\section*{Margin comments on the Landau--Pekar polaron: what moves when one parameter moves}

\paragraph{The result and its premises.}
An excess electron sits in a polar gate oxide, modelled as an isotropic continuum with a parabolic band of mass $m^*$. The relative permittivity is $\varepsilon_\infty$ when the oxide's electrons alone respond and $\varepsilon_s>\varepsilon_\infty$ when the ions respond too. The ions are classical, at rest, harmonic and linearly coupled to the excess electron. Energies are counted from the conduction-band bottom of the undeformed oxide; $E_h$ is the Hartree energy and $a_0$ the Bohr radius. With the trial function $\psi=e^{-r/b}/\sqrt{\pi b^3}$, the best length $b=r_p$ and the formation energy $E=-D$ are
\begin{equation}
r_p=\frac{16}{5}\,\kappa\,\frac{m_e}{m^*}\,a_0,\qquad
D=\frac{25}{512}\,\frac{m^*}{m_e}\,\frac{E_h}{\kappa^2},\qquad
\frac1\kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.
\label{eq:result}
\end{equation}

\paragraph{Why $\kappa$, and not $\varepsilon_s$?}
The Coulomb potential of the density $n=|\psi|^2$ is divided by $\varepsilon_s$ with relaxed ions and by $\varepsilon_\infty$ with undisplaced ions. The difference is the ionic part, in which the electron has the potential energy
\begin{equation}
\Phi(\mathbf r)=-\frac{E_h a_0}{\kappa}\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.
\end{equation}
The response of the oxide's own electrons is taken as already contained in the band edge and in $m^*$.

\paragraph{Why does half of the attraction disappear?}
Write $\int n\Phi\,d^3r=-2W$ for relaxed ions. If the deformation has $s$ times its relaxed amplitude, the attraction is $-2Ws$ and the stored lattice energy is quadratic in $s$. The sum must be stationary at $s=1$, so the stored energy is $Ws^2$. The relaxed total is $-W$.

\paragraph{Where does the 5 come from?}
With $x=r/b$, the exponential density gives
\begin{equation}
\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=\frac{1-(1+x)e^{-2x}}{b\,x}.
\end{equation}
Its average over the same density is $5/(8b)$, hence $W=5E_ha_0/(16\kappa b)$. The kinetic energy is $T=E_ha_0^2m_e/(2m^*b^2)$. Setting the derivative of
\begin{equation}
E(b)=\frac{m_e}{m^*}\,\frac{E_ha_0^2}{2b^2}-\frac{5E_ha_0}{16\,\kappa\, b}
\end{equation}
to zero gives $r_p$, and inserting $r_p$ gives $D$. At this point $T=D$ and $W=2D$.

\paragraph{Why is the electron level three times deeper?}
The level counts the full attraction and leaves out the stored lattice energy:
\begin{equation}
\epsilon=T-2W=D-4D=-3D=3E.
\end{equation}
This is an expectation value. The exponential is no eigenfunction in the well $\Phi$, because $\nabla^2\psi/\psi=1/b^2-2/(br)$ diverges at $r=0$, where $\Phi$ is finite.

\paragraph{Where is the phonon frequency?}
Let $\omega$ be the longitudinal optical frequency. The Fr\"ohlich constant is
\begin{equation}
\alpha=\frac1\kappa\sqrt{\frac{m^*}{m_e}\,\frac{E_h}{2\hbar\omega}},
\qquad\text{so}\qquad
D=\frac{25}{256}\,\alpha^2\hbar\omega .
\end{equation}
The product $\alpha^2\hbar\omega$ does not contain $\omega$.

\paragraph{Question.}
The model oxide has the assumed values $m^*/m_e=2$, $\varepsilon_\infty=4$, $\varepsilon_s=20$ and $\hbar\omega=40$~meV. Its ions have one optical mode, with transverse frequency $\omega_T$ and stiffness $k=M\omega_T^2$, where $M$ is the reduced ion mass. At fixed ionic charges and density, $\varepsilon_s-\varepsilon_\infty\propto1/k$. Starting each time from these values, predict how $D$ and $r_p$ respond when
\begin{enumerate}
\item[(a)] $m^*$ is multiplied by 1.2;
\item[(b)] $\varepsilon_\infty$ is multiplied by 1.1 at fixed $\varepsilon_s$;
\item[(c)] all ion masses are multiplied by 4 at fixed $k$;
\item[(d)] $k$ is divided by 4 at fixed ion masses and fixed $\varepsilon_\infty$.
\end{enumerate}
(e) For the unchanged oxide, how does the cost of taking the electron to the band bottom, far from the deformation, change if the ions are held in place instead of relaxing?

\paragraph{By reasoning.}
(a) A heavier electron pays less kinetic energy for localization, so the polaron shrinks and deepens. Since $E(b)$ is stationary, a small mass change acts on $E$ through $T=D$ alone: the relative change of $D$ equals that of $m^*$.

(b) Stronger electronic screening leaves less for the ions to do, so the polaron becomes shallower and wider. The change is amplified, because $1/\kappa$ is a difference:
\begin{equation}
\frac{d\ln D}{d\ln\varepsilon_\infty}=-\frac{2\kappa}{\varepsilon_\infty}.
\end{equation}
The linear estimate is a fall of $D$ by 25.0\%.

(c) The ions are at rest, and neither $k$ nor the permittivities change. Therefore $D$ and $r_p$ stay put. The frequency halves and $\alpha$ grows by $\sqrt2$, which leaves $\alpha^2\hbar\omega$ unchanged.

(d) A softer lattice deforms more, so the polaron deepens and shrinks. The gain is capped: even for $\varepsilon_s\to\infty$, $1/\kappa$ rises no further than $1/\varepsilon_\infty$, and $D$ grows at most by the factor $\varepsilon_s^2/(\varepsilon_s-\varepsilon_\infty)^2=1.56$.

(e) Held ions keep the stored energy $W=2D$. The cost rises from $D$ to $3D$.

\paragraph{By calculation.}
For (d), the new static permittivity is $\varepsilon_\infty+4(\varepsilon_s-\varepsilon_\infty)=68.0$. The Lyddane--Sachs--Teller relation $\omega^2=\omega_T^2\,\varepsilon_s/\varepsilon_\infty$, with $\omega_T$ halved, gives $\hbar\omega=36.9$~meV. Equation~\eqref{eq:result} and the formula for $\alpha$ then yield:

\begin{center}
\begin{tabular}{lcccc}
Case & $D$ (meV) & $3D$ (meV) & $r_p$ (\AA) & $\alpha$ \\
\hline
unchanged & 106 & 319 & 4.23 & 5.22 \\
(a) heavier electron & 128 & 383 & 3.53 & 5.71 \\
(b) larger $\varepsilon_\infty$ & 83.5 & 251 & 4.78 & 4.62 \\
(c) heavier ions & 106 & 319 & 4.23 & 7.38 \\
(d) softer lattice & 147 & 441 & 3.60 & 6.39 \\
\end{tabular}
\end{center}

In (a), $D$ grows by 20.0\% and $r_p$ falls by 16.7\%.

In (b), $D$ falls by 21.4\%, less than the linear estimate, because $D$ is a convex function of $\varepsilon_\infty$ below $\varepsilon_s$ and lies above its tangent. The radius grows by 12.8\%.

In (d), $D$ grows by the factor 1.38, below the cap, and $r_p$ falls by 15.0\%.

In (e), the cost rises from 106 to 319~meV.

Cases (c) and (d) both halve $\omega_T$, yet (c) leaves the formation energy alone and (d) deepens it. The frequency by itself therefore does not fix the response; one must know whether mass or stiffness changed.

$D$ is plotted against the transverse frequency, in units of its value $\omega_{T,0}$ in the unchanged oxide, with $m^*/m_e=2$ and $\varepsilon_\infty=4$ held fixed. The frequency is lowered either by heavier ions at fixed $k$, where $\varepsilon_s$ stays at 20 and $D$ stays put, or by a smaller $k$ at fixed ion masses, where $D$ rises and levels off towards 166~meV. The two curves meet only at the unchanged oxide.

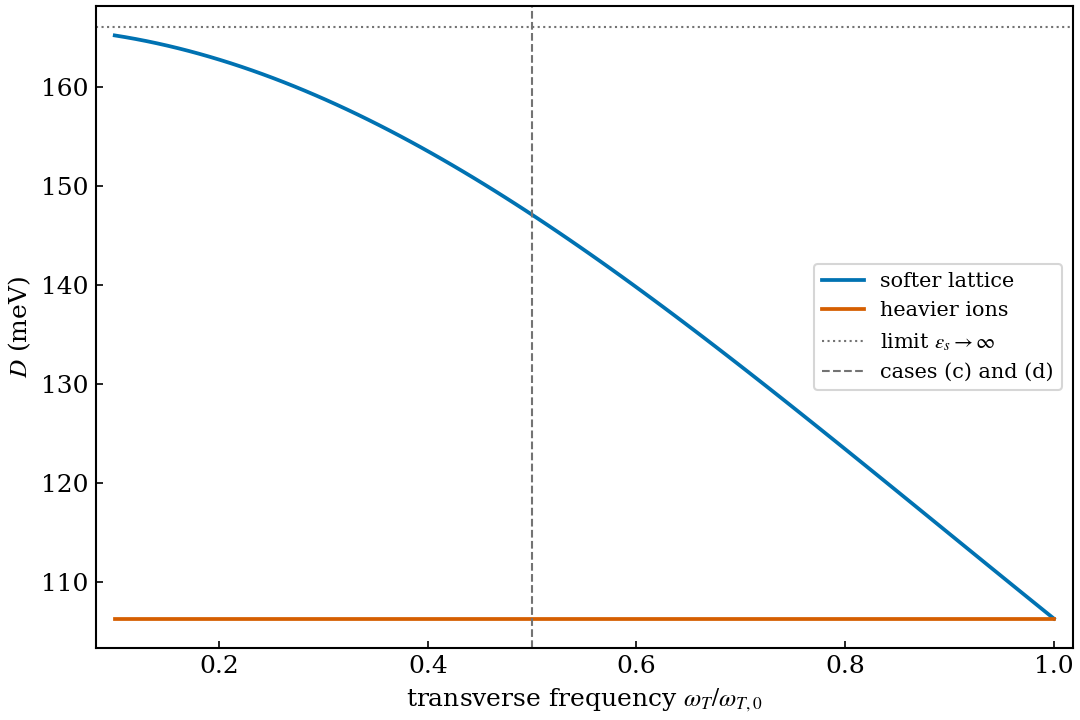

